# Liquid metal released in a closed-ampoule anneal

## Statement

A stoichiometric solid MX is annealed at temperature $T$ in a closed, initially evacuated ampoule. The gas has free volume $V$ and contains $\mathrm{X_2}$ and $\mathrm{X_4}$ at partial pressures $p_2$ and $p_4$. Solid, gas and an M-rich liquid with X mole fraction $x<1/2$ coexist. The liquid then holds

$$
n_\mathrm{M}=\frac{1-x}{1-2x}\,n_\mathrm{g},\qquad n_\mathrm{g}=\frac{(2p_2+4p_4)V}{RT}
$$

moles of M.

**Premises**

- The gas is ideal, and M vapour is left out.
- The solid keeps the composition MX, and some of it remains.
- The charge is MX alone, and nothing is lost to the ampoule wall.

**Conventions.** Amounts of M and X are counted in moles of atoms. Thus $n_\mathrm{g}$ is the amount of X atoms in the gas, whichever molecule carries them.

**Extension.** Suppose that the charge also contains $q$ moles of elemental X, and that monatomic M vapour has partial pressure $p_\mathrm{M}$. Then

$$
n_\mathrm{M}=\frac{1-x}{1-2x}\left[\frac{(2p_2+4p_4-p_\mathrm{M})V}{RT}-q\right],
$$

provided that the bracket is positive.

## Smallest model

The model has a solid, a two-component ideal liquid and two gas species. Three constants fix its equilibrium at a given temperature:

$$
x(1-x)=K,\qquad p_2=B\,x^2,\qquad p_4=\frac{p_2^2}{D}.
$$

Here $K$ is the solubility product of MX in the liquid, $B$ links $\mathrm{X_2}$ to dissolved X, and $D$ is the dissociation constant of $\mathrm{X_4}\rightleftharpoons 2\,\mathrm{X_2}$, expressed as a pressure. For $0<K<1/4$ the closed-form solution is

$$
r=\sqrt{1-4K},\qquad x=\frac{1-r}{2},
$$

$$
n_\mathrm{M}=\frac{1+r}{2r}\,\frac{V}{RT}\left(2Bx^2+\frac{4B^2x^4}{D}\right).
$$

This is the general statement with $x$, $p_2$ and $p_4$ expressed through the model constants.

## Numbers for an InP wafer

The model is applied with M = In and X = P. The anneal is at 1000 K, the free volume is 10 cm³ and the wafer has a mass of 1 g. The assumed constants are $K=$ 0.01, $B=$ 500000 Pa and $D=$ 10 Pa. The results below therefore belong to the model.

| Quantity | Value |
|---|---|
| P mole fraction of the liquid, $x$ | 0.0101 |
| $p_2$ | 51.0 Pa |
| $p_4$ | 260 Pa |
| P atoms in the gas, $n_\mathrm{g}$ | 1.38 × 10⁻⁶ mol |
| P atoms in the liquid | 1.42 × 10⁻⁸ mol |
| In atoms in the liquid, $n_\mathrm{M}$ | 1.39 × 10⁻⁶ mol |
| Mass of In in the liquid | 0.160 mg |
| Mass of solid InP consumed | 0.203 mg |

The wafer contains 0.00686 mol of InP, which exceeds $n_\mathrm{M}$. The premise that solid remains is therefore satisfied.

Three evaluations of the indium amount can be compared:

| Route | $n_\mathrm{M}$ |
|---|---|
| Closed form of the model, through $r$ | 1.389 × 10⁻⁶ mol |
| General statement, from $x$, $p_2$ and $p_4$ | 1.389 × 10⁻⁶ mol |
| Numerical minimum of the free energy given below | 1.389 × 10⁻⁶ mol |

## Proof of the general statement

Let $s$ moles of MX leave the solid. They supply $s$ moles of M and $s$ moles of X. Without M vapour, all the released M is in the liquid, while the released X is divided between liquid and gas:

$$
s=n_\mathrm{M},\qquad s=n_\mathrm{X}+n_\mathrm{g}.
$$

Here $n_\mathrm{X}$ is the amount of X in the liquid. Subtraction gives

$$
n_\mathrm{M}-n_\mathrm{X}=n_\mathrm{g}.
$$

The definition $x=n_\mathrm{X}/(n_\mathrm{M}+n_\mathrm{X})$ gives $n_\mathrm{X}=n_\mathrm{M}\,x/(1-x)$. Hence

$$
n_\mathrm{M}\left(1-\frac{x}{1-x}\right)=n_\mathrm{M}\,\frac{1-2x}{1-x}=n_\mathrm{g},
$$

which is the stated result. Each $\mathrm{X_2}$ molecule contains two X atoms and each $\mathrm{X_4}$ molecule four, so the ideal-gas law gives the expression for $n_\mathrm{g}$.

For the extension, the balances become

$$
s=n_\mathrm{M}+\frac{p_\mathrm{M}V}{RT},\qquad s+q=n_\mathrm{X}+n_\mathrm{g}.
$$

Their difference is $n_\mathrm{M}-n_\mathrm{X}=n_\mathrm{g}-q-p_\mathrm{M}V/(RT)$. The same substitution for $n_\mathrm{X}$ completes the proof.

**A count with fourteen atoms.** Take seven formula units of MX and distribute their atoms as follows: seven M and one X in the liquid, one $\mathrm{X_2}$ molecule and one $\mathrm{X_4}$ molecule in the gas. The liquid has $x=1/8$, and the gas holds six X atoms. The formula returns

$$
\frac{1-1/8}{1-2/8}\times 6=\frac{7}{6}\times 6=7,
$$

the number of M atoms placed in the liquid.

## Proof of the model solution

### Free energy

The molar chemical potentials of the model are

$$
\mu_\mathrm{M}=\mu_\mathrm{M}^\circ+RT\ln(1-x),\qquad
\mu_\mathrm{X}=\mu_\mathrm{X}^\circ+RT\ln x,
$$

$$
\mu_\mathrm{MX}=\mu_\mathrm{M}^\circ+\mu_\mathrm{X}^\circ+RT\ln K,
$$

$$
\mu_\mathrm{X_2}=2\mu_\mathrm{X}^\circ+RT\ln\frac{p_2}{B},\qquad
\mu_\mathrm{X_4}=4\mu_\mathrm{X}^\circ+RT\ln\frac{p_4}{B_4},\qquad B_4=\frac{B^2}{D}.
$$

The free volume is held constant. Surface energies and the pressure–volume terms of the condensed phases are omitted from the model.

Let $n$ be the amount of MX consumed, and let $g_2$ and $g_4$ be the amounts of the two gas molecules. The liquid contains $n$ moles of M and $b=n-2g_2-4g_4$ moles of X. An ideal gas of amount $g$ contributes $g(\mu-RT)$ to the Helmholtz energy. Relative to the untouched solid, the Helmholtz energy is

$$
\begin{aligned}
\frac{\Delta A}{RT}={}&-n\ln K+n\ln\frac{n}{n+b}+b\ln\frac{b}{n+b}\\
&+g_2\left(\ln\frac{g_2RT}{BV}-1\right)+g_4\left(\ln\frac{g_4RT}{B_4V}-1\right).
\end{aligned}
$$

The standard potentials cancel because the atoms of M and X are conserved.

### Stationary point

Differentiation with respect to the three independent amounts gives

$$
\frac{1}{RT}\frac{\partial\Delta A}{\partial n}=\ln\frac{x(1-x)}{K},
$$

$$
\frac{1}{RT}\frac{\partial\Delta A}{\partial g_2}=\ln\frac{p_2}{Bx^2},\qquad
\frac{1}{RT}\frac{\partial\Delta A}{\partial g_4}=\ln\frac{p_4}{B_4x^4}.
$$

Setting these derivatives to zero yields the three equilibrium relations of the model. In particular, $p_4=B_4x^4=(Bx^2)^2/D=p_2^2/D$.

The quadratic equation $x(1-x)=K$ has roots $(1\pm r)/2$. Since the gas contains X, the balance gives $b<n$ and therefore $x<1/2$. This selects the root with the minus sign. It also gives $1-x=(1+r)/2$ and $1-2x=r$, so the prefactor of the general statement becomes $(1+r)/(2r)$.

### Minimum

For small changes $\delta n$, $\delta g_2$ and $\delta g_4$, with $\delta b=\delta n-2\delta g_2-4\delta g_4$, the second-order form of $\Delta A/(RT)$ is

$$
\frac{nb}{n+b}\left(\frac{\delta n}{n}-\frac{\delta b}{b}\right)^2+\frac{(\delta g_2)^2}{g_2}+\frac{(\delta g_4)^2}{g_4}.
$$

No term is negative. If the sum is zero, then $\delta g_2=\delta g_4=0$ and $\delta b=\delta n$. The first term then requires $\delta n(1/n-1/b)=0$. Because $b<n$, this gives $\delta n=0$. The free energy is strictly convex, and the stationary point is its unique minimum.

For the numerical comparison, the gas amounts are fixed at their equilibrium values and $w=n/n_\mathrm{g}$ is varied. Apart from a constant, $\Delta A/(n_\mathrm{g}RT)$ is

$$
-w\ln K+w\ln\frac{w}{2w-1}+(w-1)\ln\frac{w-1}{2w-1}.
$$

Its minimum lies at $w=$ 1.010. Multiplication by $n_\mathrm{g}$ gives the last entry of the comparison table.

## Consequences

**Dissolved X increases the metal release.** The prefactor can be written

$$
\frac{1-x}{1-2x}=1+\frac{x}{1-2x}.
$$

The second term is the X retained by the liquid, divided by $n_\mathrm{g}$. In the InP model it is 1.03 %. The following assumed values of $K$ show how the prefactor changes:

| $K$ | $x$ | $n_\mathrm{M}/n_\mathrm{g}$ |
|---|---|---|
| 0.010 | 0.0101 | 1.010 |
| 0.090 | 0.100 | 1.125 |
| 0.16 | 0.200 | 1.333 |
| 0.21 | 0.300 | 1.750 |

As $K$ approaches $1/4$ from below, $r$ approaches zero and the prefactor diverges. A finite charge then fails to supply the calculated $n_\mathrm{M}$, and the premise of remaining solid is lost.

The amounts of M and X in the liquid rise ever more steeply as $x$ increases towards 1/2, while their difference stays equal to $n_\mathrm{g}$. The curves show both amounts divided by $n_\mathrm{g}$, as given by the general statement without M vapour or added X.

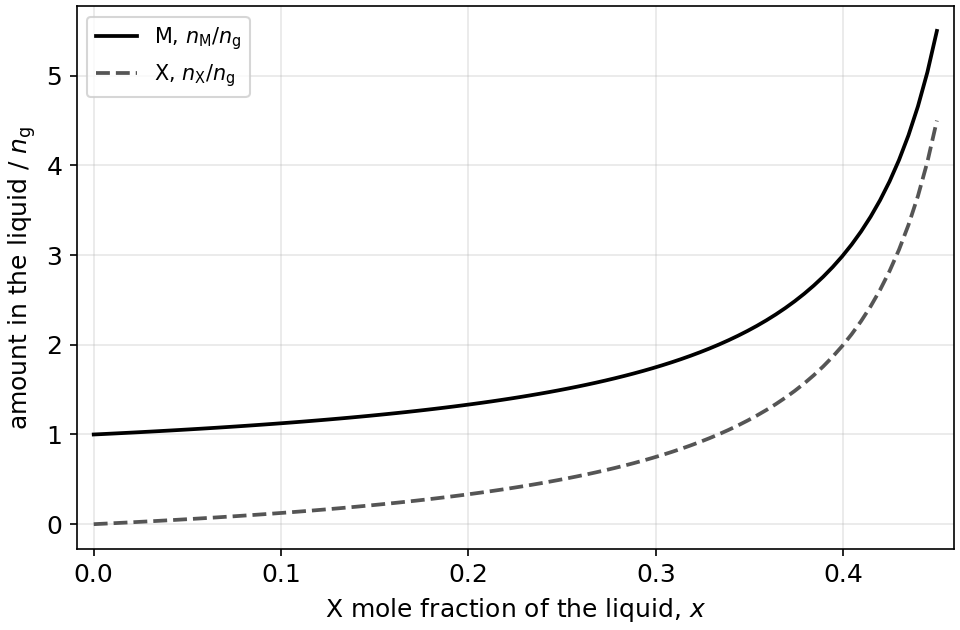

**Free volume sets the release.** At fixed temperature the model constants fix $x$, $p_2$ and $p_4$. While solid remains, $n_\mathrm{M}$ is proportional to $V$ and independent of the wafer mass.

**Added X suppresses the liquid.** With M vapour left out, the extension gives $n_\mathrm{M}=0$ at $q=n_\mathrm{g}$. For the InP model this charge is 0.0426 mg of elemental phosphorus. For a smaller charge the indium release is proportional to $n_\mathrm{g}-q$.

**M vapour has a definite criterion.** For $q=0$, including $p_\mathrm{M}$ at fixed $x$, $p_2$ and $p_4$ lowers $n_\mathrm{M}$ by the fraction $p_\mathrm{M}/(2p_2+4p_4)$. To keep this correction below a chosen tolerance $\varepsilon$, the condition is $p_\mathrm{M}<\varepsilon(2p_2+4p_4)$.